# Area scaling of the percolation breakdown time: limits and crossovers

**The cell model.** Divide an oxide of area $A$ and thickness $d$ into cubic cells of edge $a$, giving $N=A/a^2$ columns of $n=d/a$ cells. Under constant stress applied from $t=0$, let each cell independently be defective at time $t$ with probability

$$\lambda=1-e^{-u},\qquad u=(t/\tau)^m,\qquad m>0 .$$

Voltage and temperature are taken to enter through $\tau$, which is the same for all areas. Breakdown is the first completion of a column of $n$ defective cells. With $F$ the failed fraction, the cumulative hazard is $H=-\ln(1-F)$. The Weibull plot shows $W=\ln H$ against $\ln t$, and the characteristic lifetime $\eta$ is the time at which $H=1$.

**Dimensional analysis.** The dimensionless groups are $t/\tau$, $N$, $n$ and $m$, so $\eta=\tau f(N,n,m)$. The ratio of the lifetimes of two areas under equal stress is therefore independent of $\tau$, and hence of that stress. Dimensions leave $f$ undetermined.

**Vertical shift of the Weibull plot.** A column survives with probability $1-\lambda^n$. Independent survival probabilities multiply, so $1-F=(1-\lambda^n)^N$ and

$$H=Ng(t),\qquad g=-\ln(1-\lambda^n). \tag{1}$$

At equal times $g$ cancels between two areas, whatever its form:

$$W_2-W_1=\ln(A_2/A_1). \tag{2}$$

**Power law for the lifetimes.** Passing from the vertical shift (2) to a power law for the lifetimes needs a further premise. For $u\ll1$, $g\simeq u^n=(t/\tau)^\beta$ with $\beta=nm$, and the plot is straight. Setting $H=1$ gives the power-law lifetime $\eta_{\rm W}$ and its scaling:

$$\eta_{\rm W}=\tau N^{-1/\beta},\qquad \frac{\eta_{{\rm W},2}}{\eta_{{\rm W},1}}=\left(\frac{A_1}{A_2}\right)^{1/\beta}. \tag{3}$$

For general $g$, treat $N$ as continuous and differentiate $\ln N+\ln g(\eta)=0$:

$$\frac{d\ln\eta}{d\ln A}=-\frac{1}{\beta_{\rm loc}(\eta)},\qquad \beta_{\rm loc}=\frac{d\ln g}{d\ln t}.$$

A constant area exponent thus requires a straight plot over the lifetimes spanned. For $n=1$, $g=u$ and (3) holds at every area. From here on, $n\ge2$.

**Early and late slopes.** At early times $\ln g=n\ln u-nu/2+O(u^2)$. At late times $1-\lambda^n\simeq ne^{-u}$, so $g\simeq u-\ln n$. Hence

$$\beta_{\rm loc}\simeq\beta\left(1-\frac u2\right)\quad(u\ll1),\qquad \beta_{\rm loc}\simeq\frac{mu}{u-\ln n}\quad(ne^{-u}\ll1).$$

As the cells fill with defects, the slope passes from $nm$ to $m$.

**Finite number of columns.** Solving (1) for $H=1$ without expansion gives

$$\eta=\tau\left\{-\ln\left[1-\left(1-e^{-1/N}\right)^{1/n}\right]\right\}^{1/m}. \tag{4}$$

Put $\varepsilon=N^{-1/n}$. For small $\varepsilon$, the defective fraction at $t=\eta$ is $\lambda=\varepsilon[1-\varepsilon^n/(2n)+\dots]$. Inserting it into $u=\lambda+\lambda^2/2+\dots$ yields

$$\eta=\eta_{\rm W}\left[1+\frac{\varepsilon}{2m}+O(\varepsilon^2)\right]. \tag{5}$$

The expansion parameter is therefore the $n$th root of $1/N$. The lifetime ratio in (3) acquires the factor $1+(\varepsilon_2-\varepsilon_1)/(2m)$. The leading correction in (5) exceeds a tolerance $\delta$ for areas below

$$A_\delta=a^2(2m\delta)^{-n}.$$

**Thick oxides.** Raising $n$ at fixed area raises $\varepsilon$ as well as $\beta$. Write the defective fraction at $t=\eta$ as $e^{-\Lambda/n}$, where $\Lambda=-\ln(1-e^{-1/N})\simeq\ln N$ for large $N$. For $n\gg\Lambda$, equation (4) becomes

$$\eta\simeq\tau\left[\ln\frac n\Lambda+\frac{\Lambda}{2n}\right]^{1/m}.$$

At leading order the area now enters through $\ln\ln N$. The crossover from the power law lies at $n\sim\ln N$, that is, at $d\sim a\ln(A/a^2)$.

**Three model capacitors.** Represent an HfO₂-based gate stack by one uniform layer. Assume $n$ = 4 and $a$ = 1 nm, so that $d$ = 4.0 nm. Assume also $m$ = 0.4 and $\tau$ = 10⁷ s. All numbers below belong to this model.

The early slope is $\beta$ = 1.60. For the areas in the table, each step shifts the plot upward by 4.61, and (3) predicts a lifetime shorter by a factor of 17.8.

| $A$ (cm²) | $\varepsilon$ | $\eta_{\rm W}$ (s) | $\eta$ from (4) (s) | $\eta/\eta_{\rm W}-1$ (%) | $\varepsilon/2m$ (%) |
|---|---|---|---|---|---|
| 10⁻⁸ | 0.0316 | 1778 | 1851 | 4.09 | 3.95 |
| 10⁻⁶ | 0.0100 | 100.0 | 101.3 | 1.26 | 1.25 |
| 10⁻⁴ | 0.00316 | 5.623 | 5.646 | 0.397 | 0.395 |

The slope inferred from a pair, $\ln(A_2/A_1)/\ln(\eta_1/\eta_2)$, is 1.585 for the two smaller capacitors and 1.595 for the two larger ones. Both lie below $\beta$. For $\delta$ = 5 %, $A_\delta$ is a square of side 625 nm. The thickness crossover of the smallest capacitor lies near 14 nm.

The next three cases each add one ingredient to the straight-line regime $u\ll1$.

**Rim hazard in small capacitors.** Take a square of side $L\ge2w$ whose columns within a rim of width $w$ have $r>1$ times the interior hazard. Hazards add, so $A$ in (2) and (3) is replaced by

$$A_{\rm eff}=(L-2w)^2+r\left[L^2-(L-2w)^2\right]=L^2+L_e(L-w),$$

where $L_e=4(r-1)w$ is the crossover length. The two regimes are

$$\frac{\eta}{\eta_{\rm W}}\simeq1-\frac{L_e}{\beta L}\qquad(L\gg L_e,\ L\gg w),$$

$$\eta\simeq\tau\left(\frac{a^2}{L_eL}\right)^{1/\beta}\left[1-\frac1\beta\left(\frac{L}{L_e}-\frac wL\right)\right]\qquad(w\ll L\ll L_e).$$

In the second, $\eta\propto A^{-1/(2\beta)}$: the area exponent is halved while the Weibull slope stays $\beta$.

With assumed values $w$ = 2 nm and $r$ = 20, $L_e$ = 152 nm. The three lifetimes fall by 8.45 %, 0.938 % and 0.0949 %, a correction opposite in sign to (5).

**Weak columns in large capacitors.** Add weak columns of $k<n$ cells, scattered as a Poisson process of areal density $D\ll a^{-2}$. Averaging their survival probability $(1-\lambda^k)^j$ over their number $j$ gives $\exp(-DA\lambda^k)$. For $u\ll1$, therefore,

$$H=Nu^n+DAu^k .$$

This is proportional to $A$, so (2) survives. The two terms are equal at $u_\times=(Da^2)^{1/(n-k)}$. Define $A_\times=a^2u_\times^{-n}$, $t_\times=\tau u_\times^{1/m}$, $s=A/A_\times$ and $y=u/u_\times$. The condition $H=1$ becomes $s(y^n+y^k)=1$, with $\eta=t_\times y^{1/m}$. One iteration about the dominant term gives

$$\eta\simeq\eta_{\rm W}\left[1-\frac{s^{1-k/n}}{\beta}\right]\qquad(s\ll1),$$

$$\eta\simeq t_\times s^{-1/(km)}\left[1-\frac{s^{1-n/k}}{km}\right]\qquad(s\gg1).$$

The area exponent steepens from $-1/(nm)$ to $-1/(km)$ around $A_\times$. With assumed values $k$ = 2 and $D$ = 10⁸ cm⁻², $A_\times$ = 0.0100 cm². Solving for $y$ shows that the largest capacitor loses 6.06 % of its lifetime.

Because $H\propto A$, the time to reach a failed fraction $F$ at area $A$ equals $\eta$ at area $A/[-\ln(1-F)]$. A low failure target thus acts as a large area. For 0.1 cm² and $F$ = 1 %, the equivalent $s$ is 995. At the same stress, (3) then overestimates the time by a factor of 75.

**Correlated columns.** Let all columns of a capacitor share a random hazard multiplier $z$, gamma-distributed with mean 1 and variance $v$, the same distribution for every area. With $H_0=N(t/\tau)^\beta$,

$$1-F=\langle e^{-zH_0}\rangle=(1+vH_0)^{-1/v},\qquad W=\ln\frac{\ln(1+vH_0)}{v}.$$

For $vH_0\ll1$, $W\simeq\ln H_0-vH_0/2$, which recovers (2) at leading order. When $vH_0\gg1$ for both areas, the shift becomes

$$W_2-W_1\simeq\ln\left[1+\frac{\ln(A_2/A_1)}{\ln(vH_{0,1})}\right],$$

where $H_{0,1}$ refers to $A_1$. It tends to zero at late times, and the crossover lies at $H_0\sim1/v$.

The lifetime, however, is reached at $H_0=(e^v-1)/v$, so

$$\eta=\eta_{\rm W}\left(\frac{e^v-1}{v}\right)^{1/\beta}.$$

The extra factor cancels between areas. For an assumed $v$ = 0.5 it equals 1.18. At the time when the middle capacitor has $H_0=1$, its plot lies 4.40 above that of the smallest, against 4.61 from (2).

A shared multiplier thus preserves the lifetime ratio in (3) and breaks the vertical shift (2), whereas independent weak columns preserve the shift and break the ratio.

Only the shared multiplier gives a flat curve, and so keeps the area exponent $-1/\beta$, when $\eta/\eta_{\rm W}$ is plotted against area for each effect separately, with $n$ = 4, $m$ = 0.4 and the other values assumed above. Toward small areas the finite number of columns raises the lifetime above (3), while the rim lowers it, with a crossover near $L_e^2$ = 2.3 × 10⁻¹⁰ cm². Weak columns act at the opposite end, where the lifetime falls ever further below (3) as the area passes $A_\times$ = 0.010 cm².

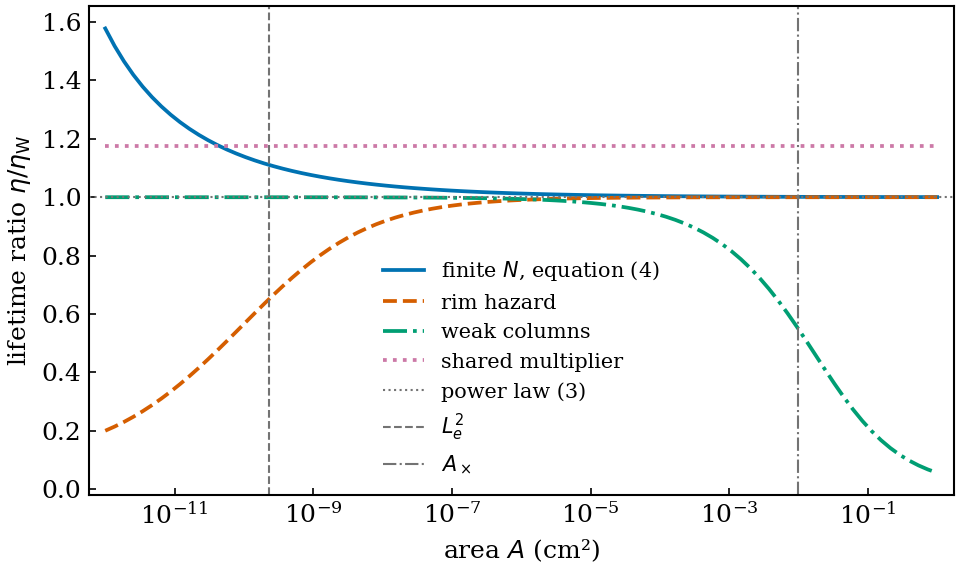

